# Capillary-wave broadening beyond the square-gradient approximation

## The Gaussian result

An interface in $d$ dimensions is described by a single-valued height $l(\mathbf x)$ above a $(d-1)$-dimensional reference plane of side $L$, with periodic boundary conditions. The capillary-wave Hamiltonian is

$$
H=\frac12\int d^{d-1}x\,\left[\sigma(\nabla l)^2+\Delta\rho\,g\,l^2\right],\tag{1}
$$

where $\sigma$ is the stiffness, $\Delta\rho$ the density difference of the two phases and $g$ the gravitational acceleration. The capillary length is $a=\sqrt{\sigma/(\Delta\rho\,g)}$. With $l=L^{-(d-1)/2}\sum_{\mathbf q}l_{\mathbf q}e^{i\mathbf q\cdot\mathbf x}$, the Hamiltonian is a sum of independent quadratic terms, and equipartition gives

$$
\langle|l_{\mathbf q}|^2\rangle=\frac{k_BT}{\sigma\,(q^2+a^{-2})}.\tag{2}
$$

In $d=3$, replacing the sum over modes by an integral between $q_{\min}$ and $q_{\max}$ yields

$$
\langle l^2\rangle=\frac{k_BT}{2\pi\sigma}\int_{q_{\min}}^{q_{\max}}\frac{q\,dq}{q^2+a^{-2}}
=\frac{k_BT}{4\pi\sigma}\ln\frac{q_{\max}^2+a^{-2}}{q_{\min}^2+a^{-2}}.\tag{3}
$$

Without gravity and with $q_{\min}=2\pi/L$, this grows as $(k_BT/2\pi\sigma)\ln L$.

In $d=2$ the interface is a line. We set $g=0$ and define the squared width $W^2$ as the mean-square height measured from the mean position of the line, which removes the mode $q=0$. The remaining modes have $q=2\pi n/L$, and their sum is the Gaussian width

$$
W_G^2=\frac{2k_BT}{\sigma L}\sum_{n=1}^{\infty}\left(\frac{L}{2\pi n}\right)^2=\frac{k_BT\,L}{12\,\sigma}.\tag{4}
$$

We examine one assumption behind Eq. (4): that the free energy of the line is quadratic in its slope.

## Where the assumption enters

Let $\gamma(\vartheta)$ be the free energy per unit length of a line inclined at an angle $\vartheta$ to the reference axis, and let it be smooth and even in $\vartheta$. A line of mean slope $p=\tan\vartheta$ has the free energy per unit projected length

$$
f(p)=\gamma(\arctan p)\sqrt{1+p^2}=\gamma(0)+\frac{\sigma}{2}p^2+\frac{u}{24}p^4+\dots\tag{5}
$$

Expanding both factors gives

$$
\sigma=\gamma+\gamma'',\qquad u=\gamma''''-2\gamma''-3\gamma,
$$

with all derivatives taken at $\vartheta=0$. For an isotropic line $\sigma=\gamma$ and $u=-3\sigma$, so the quartic term is present even without a lattice.

Equation (1) follows from Eq. (5) by inserting the local slope $p=dl/dx$ and dropping everything beyond $p^2$. This truncation is what makes the modes independent and Gaussian, and so it enters at Eq. (2).

To see how large the local slope is, divide the line into $N=L/b$ columns of width $b$. Each of the $N-1$ nonzero modes contributes $k_BT/(\sigma L)$ to the mean-square slope, so that

$$
\langle p^2\rangle_G=\frac{k_BT}{\sigma}\left(\frac1b-\frac1L\right).\tag{6}
$$

This does not decrease as the line gets longer. We therefore keep all powers of the slope and expand in $1/L$ instead.

## A line with non-Gaussian increments

Let column $j$ have the height $l_j=b\,h_j$, with integer $h_j$. The premises are as follows.

1. The increments $n_j=h_j-h_{j-1}$ are independent and have a common distribution $w(n)$, apart from the periodicity condition $\sum_{j=1}^N n_j=0$.
2. The distribution is even, decays at least exponentially, and has $w(0)>0$ and $w(1)>0$.
3. Its Fourier transform is positive, so that it can be written with a real function $\psi$ as

$$
\sum_n w(n)\,e^{ikn}=e^{-\psi(k)},\qquad
\psi(k)=\frac{\kappa_2}{2}k^2-\frac{\kappa_4}{24}k^4+\dots\tag{7}
$$

Here $\kappa_2$ and $\kappa_4$ are the second and fourth cumulants of $w$. By these premises $\psi$ is smooth and $2\pi$-periodic, and it is positive for $0<|k|\le\pi$.

The cumulants are fixed by the coefficients in Eq. (5). Release the periodicity condition and ask for the probability that the line rises by $Np$ lattice units. By Cramér's theorem for sums of independent variables, it decays at large $N$ as $\exp\{-L[f(p)-f(0)]/k_BT\}$, where

$$
f(p)-f(0)=\frac{k_BT}{b}\max_\theta\,[\theta p-\Lambda(\theta)],\qquad \Lambda(\theta)=-\psi(i\theta).
$$

The maximum lies at $p=\Lambda'(\theta)=\kappa_2\theta+\kappa_4\theta^3/6+\dots$, and there $f'(p)=k_BT\,\theta/b$. Inverting the series gives $\theta=p/\kappa_2-\kappa_4p^3/(6\kappa_2^4)+\dots$, and comparison with Eq. (5) gives

$$
\sigma=\frac{k_BT}{b\,\kappa_2},\qquad u=-\frac{k_BT\,\kappa_4}{b\,\kappa_2^4}.\tag{8}
$$

Dropping $u$ thus amounts to dropping the fourth cumulant of the increments. Both $\sigma$ and $u$ are properties of a long line and already contain the fluctuations on the scale $b$.

## The width for any number of columns

Under the periodicity condition the increments are correlated, but their joint distribution is still symmetric under permutations. Write $s_N=\langle n_1^2\rangle$ for the variance of one increment on the periodic line. Multiplying $\sum_j n_j=0$ by $n_1$ and averaging gives $\langle n_in_j\rangle=-s_N/(N-1)$ for $i\ne j$. The height difference across $r$ columns is a sum of $r$ increments, so

$$
\langle(h_r-h_0)^2\rangle=r\,s_N-\frac{r(r-1)}{N-1}\,s_N=s_N\,\frac{r(N-r)}{N-1}.
$$

The variance of a set of numbers is half their mean-square difference over all ordered pairs. With $\sum_{r=0}^{N-1}r(N-r)=N(N^2-1)/6$, this gives

$$
W^2=\frac{b^2}{2N}\sum_{r=0}^{N-1}\langle(h_r-h_0)^2\rangle=b^2\,\frac{N+1}{12}\,s_N.\tag{9}
$$

To find $s_N$, represent the periodicity condition by $\int_{-\pi}^{\pi}(dk/2\pi)\,e^{ik\sum_jn_j}$. The sum over each increment then produces a factor $e^{-\psi}$. The increment that carries the weight $n_1^2$ produces instead $-(e^{-\psi})''=(\psi''-\psi'^2)\,e^{-\psi}$. Hence

$$
s_N=[\psi''-\psi'^2]_N,\qquad
[A]_N\equiv\frac{\int_{-\pi}^{\pi}A(k)\,e^{-N\psi(k)}\,dk}{\int_{-\pi}^{\pi}e^{-N\psi(k)}\,dk}.
$$

An integration by parts, whose boundary terms cancel by periodicity, gives $[\psi'^2]_N=[\psi'']_N/N$. Therefore $s_N=(1-1/N)[\psi'']_N$, and

$$
W^2=b^2\,\frac{N^2-1}{12N}\,[\psi'']_N.\tag{10}
$$

Equation (10) holds for every $N\ge2$ under premises 1 to 3.

## The first correction

For large $N$ the weight $e^{-N\psi}$ is concentrated near $k=0$. Laplace's method gives $[k^2]_N=1/(N\kappa_2)+O(N^{-2})$ and $[k^4]_N=O(N^{-2})$. Since $\psi''=\kappa_2-\kappa_4k^2/2+O(k^4)$,

$$
[\psi'']_N=\kappa_2-\frac{\kappa_4}{2N\kappa_2}+O(N^{-2}),
$$

and Eq. (10) becomes

$$
W^2=b^2\left(\frac{N\kappa_2}{12}-\frac{\kappa_4}{24\,\kappa_2}\right)+O(N^{-1}).
$$

The difference between $(N^2-1)/N$ and $N$ contributes at order $1/N$, so the constant term is due to $\kappa_4$ alone. Eliminating the cumulants with Eq. (8) gives

$$
\boxed{\,W^2=\frac{k_BT\,L}{12\,\sigma}+\frac{(k_BT)^2\,u}{24\,\sigma^3}+O(L^{-1})\,}\tag{11}
$$

The column width has dropped out of both terms. The first is Eq. (4), which is thereby established as the leading term without any assumption of small local slopes. The second, which we call $\Delta W^2$, is independent of $L$ and has the sign of $u$. In relative terms,

$$
\frac{W^2}{W_G^2}=1-\frac{L_*}{L}+O(L^{-2}),\qquad L_*=-\frac{k_BT\,u}{2\sigma^2}.\tag{12}
$$

The same constant follows from the modes. Give real-valued slopes the energy $b\sum_j(\sigma_0p_j^2/2+u_0p_j^4/24)$ and expand formally to first order in $u_0$. By Wick's theorem the quartic term acts on the height correlations as $u_0\langle p^2\rangle_G\,p_j^2/4$, which shifts the stiffness by $u_0\langle p^2\rangle_G/2$. The part of Eq. (6) proportional to $1/b$ turns $\sigma_0$ into the stiffness $\sigma$ of a long line. The part proportional to $1/L$ leaves, to this order,

$$
\sigma_L=\sigma-\frac{k_BT\,u}{2\sigma L}.
$$

Inserting $\sigma_L$ in Eq. (4) reproduces Eq. (11). The correction is thus a finite-size shift of the stiffness, caused by the absence of the uniform tilt from the fluctuations of a periodic line.

## Size of the correction for a monatomic step

Consider a monatomic step on the surface of a model semiconductor. The top layer is represented by a square lattice of cells of side $b$, each occupied or empty, with an energy $\varepsilon$ for every bond between an occupied and an empty cell. At coexistence this lattice gas is the zero-field Ising model with reduced coupling $K=\varepsilon/(2k_BT)$. The step is its domain wall, and $\varepsilon$ is the energy of a unit kink.

We take the wall free energy from the Onsager solution. It applies below the critical temperature $T_c$, which is given by $\sinh(\varepsilon/k_BT_c)=1$. A wall that advances $N$ columns and rises $m$ rows has, to leading exponential order in $N$, the partition function $\int_{-\pi}^{\pi}dk\,e^{-ikm-N\omega(k)}$, where

$$
\cosh\omega(k)=\cosh\tau+1-\cos k,\qquad \tau=\frac{\varepsilon}{k_BT}+\ln\tanh K.\tag{13}
$$

In particular $\gamma(0)=k_BT\,\tau/b$. Our model of the step is the line with independent increments and $\psi(k)=\omega(k)-\tau$. It is single-valued by construction and has the same $f(p)$ as the Ising wall.

This choice defines a valid distribution $w(n)$. With $z=\cosh\tau+1-\cos k$, the function $e^{-\omega}=z-\sqrt{z^2-1}$ is a series in $1/z$ with positive coefficients. In turn, $1/z$ is a geometric series in $\cos k$ with positive coefficients, so all Fourier coefficients of $e^{-\psi}$ are positive. They sum to one because $\psi(0)=0$, and they decay exponentially because $\omega$ is analytic near the real axis for $\tau>0$.

Expanding Eq. (13) to fourth order in $k$ gives

$$
\kappa_2=\frac{1}{\sinh\tau},\qquad \kappa_4=\frac{1}{\sinh\tau}+\frac{3\cosh\tau}{\sinh^3\tau}.
$$

Equations (8), (11) and (12) then yield

$$
\sigma=\frac{k_BT}{b}\sinh\tau,\qquad u=-\sigma\left(\sinh^2\tau+3\cosh\tau\right),
$$

$$
\Delta W^2=-\frac{b^2}{24}\left(1+\frac{3\cosh\tau}{\sinh^2\tau}\right),\qquad
L_*=\frac b2\left(\sinh\tau+3\coth\tau\right).\tag{14}
$$

The correction is negative at every temperature below $T_c$, so Eq. (4) overestimates the width of a long step. The two terms in $L_*$ dominate at opposite ends of the temperature range.

**Low temperature.** For $\tau\to\infty$, $\psi\to\kappa_2(1-\cos k)$. The step then consists of rare unit kinks with mean spacing $b/\kappa_2$, and $L_*$ tends to half this spacing. At a fixed value of $x=N\kappa_2$, the mean number of kinks on an unconstrained line, Eq. (10) gives

$$
\frac{W^2}{W_G^2}\to[\cos k]_N=\frac{I_1(x)}{I_0(x)},
$$

where $I_0$ and $I_1$ are modified Bessel functions. For $x\gg1$ the ratio is $1-1/(2x)+\dots$, which corresponds to $\Delta W^2=-b^2/24$. For $x\ll1$ it is $x/2$, and $W^2$ grows as $L^2$ instead of $L$.

**Near the critical point.** For $\tau\to0$, $\sigma/\gamma(0)\to1$ and $u/\sigma\to-3$, which are the values for an isotropic line. Then $\Delta W^2\simeq-(k_BT/\sigma)^2/8$ and $L_*\simeq3k_BT/(2\sigma)$, which diverges as the stiffness vanishes.

Between these limits $L_*$ has a minimum. Setting $dL_*/d\tau=0$ gives $\cosh^3\tau-\cosh\tau=3$, so the minimum lies at $\tau$ = 1.10, where $L_*/b$ = 2.54.

For numerical values we assume $b$ = 0.4 nm and $\varepsilon$ = 0.1 eV; the results are those of this model. They give $T_c$ = 1317 K and place the minimum of $L_*$ at 754 K. The table refers to a periodic step of 100 columns, or $L$ = 40 nm. Its last column is obtained by numerical integration of Eq. (10).

| $T$ (K) | $\sigma$ (meV/nm) | $L_*$ (nm) | $W_G^2$ (nm²) | $\Delta W^2$ (nm²) | $1-L_*/L$ | $W^2/W_G^2$ |
|---|---|---|---|---|---|---|
| 300 | 1480 | 5.19 | 0.0581 | −0.00754 | 0.870 | 0.862 |
| 600 | 322 | 1.14 | 0.536 | −0.0153 | 0.971 | 0.972 |
| 900 | 153 | 1.13 | 1.69 | −0.0476 | 0.972 | 0.972 |
| 1200 | 43.2 | 3.67 | 7.97 | −0.732 | 0.908 | 0.918 |

The first correction lowers the squared width by 13% at 300 K, by 2.9% at 600 K and by 9.2% at 1200 K. In each row, all higher orders together amount to less than one fifth of the first correction.

The dependence on length at 300 K is as follows, with $W^2$ again taken from Eq. (10).

| $L$ (nm) | $L_*/L$ | $W^2/W_G^2$ | $(W^2-W_G^2)/\Delta W^2$ |
|---|---|---|---|
| 4 | 1.30 | 0.195 | 0.620 |
| 10 | 0.519 | 0.449 | 1.062 |
| 40 | 0.130 | 0.862 | 1.067 |
| 400 | 0.0130 | 0.987 | 1.004 |

For the longest step, the constant $\Delta W^2$ accounts for the departure from Eq. (4) to within one percent. The shortest step has $L<L_*$, where the first two terms of Eq. (11) would give a negative squared width and Eq. (10) has to be used.

The ratio $W^2/W_G^2$ from Eq. (10) is plotted together with $1-L_*/L$ against the number of columns, at 300 K with $b$ = 0.4 nm and $\varepsilon$ = 0.1 eV. For $L\gg L_*$ the two curves merge and approach the Gaussian value of one from below. They separate for short steps: the approximation crosses zero at $L=L_*$, or about 13 columns, while the full result stays positive.

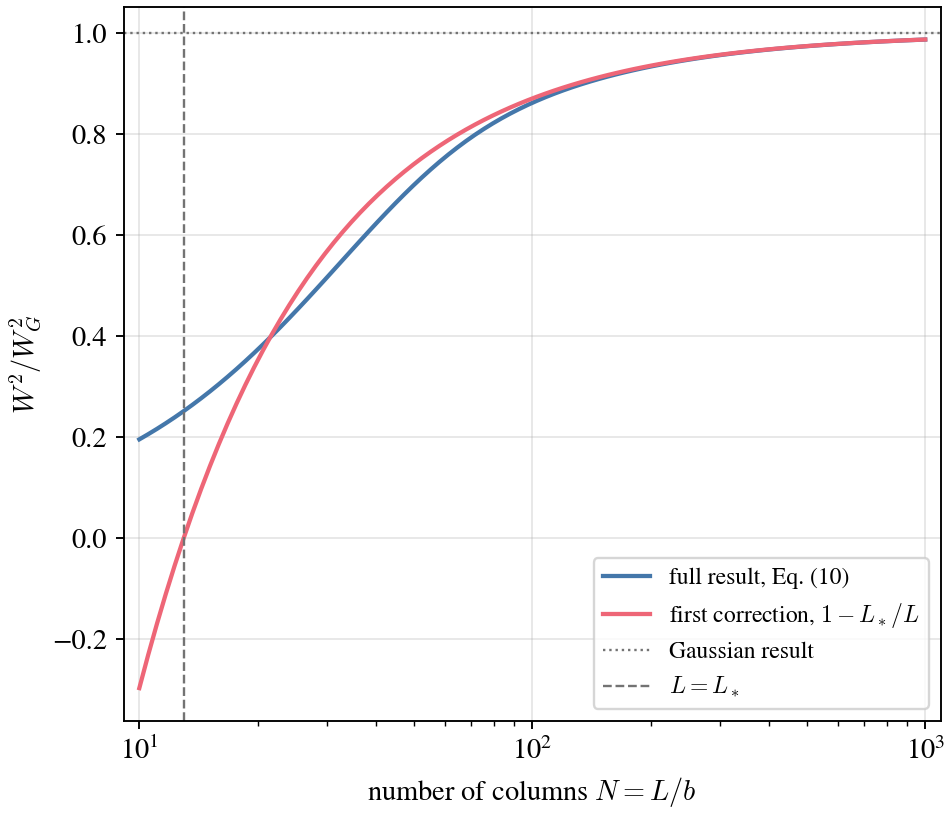

For a free periodic step with independent increments, the quadratic approximation therefore requires $L\gg L_*$. In this model the first correction falls below one percent of $W_G^2$ for steps longer than 519 nm at 300 K and longer than 114 nm at 600 K.